## Counting the current in a crystal wave

In a stationary state, no charge piles up anywhere. The current through a wire must therefore be the same on every cross-section $z_0$. The figure tests this for one Bloch state $a$ of a model wire, with one atom per period $d$ and round, invented parameters.

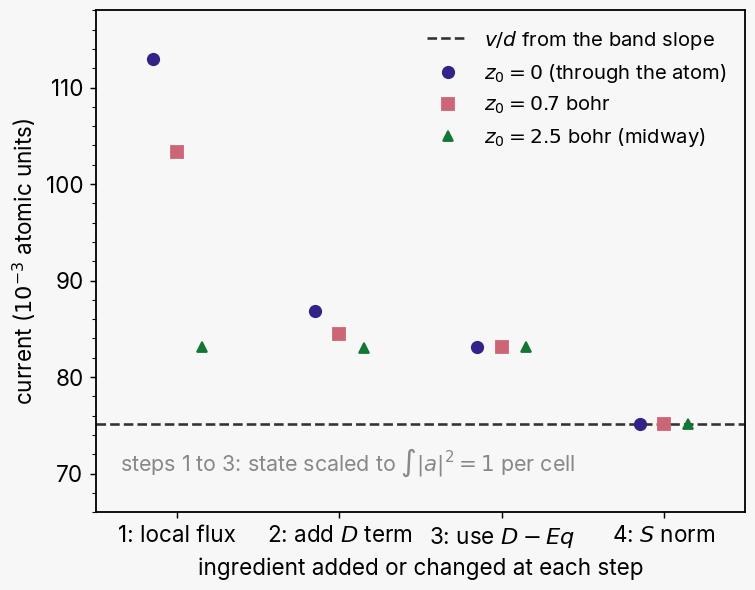

**Column 1: the local flux.** This is the familiar current, built from $a$ and its slope at the plane. The three planes disagree. In this model each atom also acts through projectors, short-ranged functions that take in amplitude on one side of a plane and return it on the other. That transfer never appears as a local flux. One marker hardly moves through the first three columns: its plane lies where the projectors have almost died out.

**Column 2: the transfer.** The coefficients $D$ give the strength of the projector part of the energy operator $H$. Adding their contribution shrinks the spread from about 30 units to about 4.

**Column 3: the energy.** The state obeys $Ha = E\,Sa$, where the overlap operator $S$ is 1 plus projector terms with coefficients $q$. Moving everything to one side gives $(H - ES)a = 0$, so the projectors act with strength $D - Eq$. With this strength the markers stand level, and the current is conserved.

**Column 4: the particle count.** Level markers can still stand at the wrong height. One particle per cell, moving at the group velocity $v$, should give $v/d$, the dashed line. So far "one particle" meant $\int|a|^2 = 1$ per cell, which leaves out the charge carried by the $q$ terms. Divide the height of the dashed line by the common height in column 3: the result, about 0.90, is the share of the particle that $\int|a|^2$ counts. The other tenth belongs to the $q$ terms, and normalizing with $S$ includes it.

Normalization multiplies all three markers by the same factor, so it could never have levelled column 1. Conservation fixes the form of the current; counting fixes its size.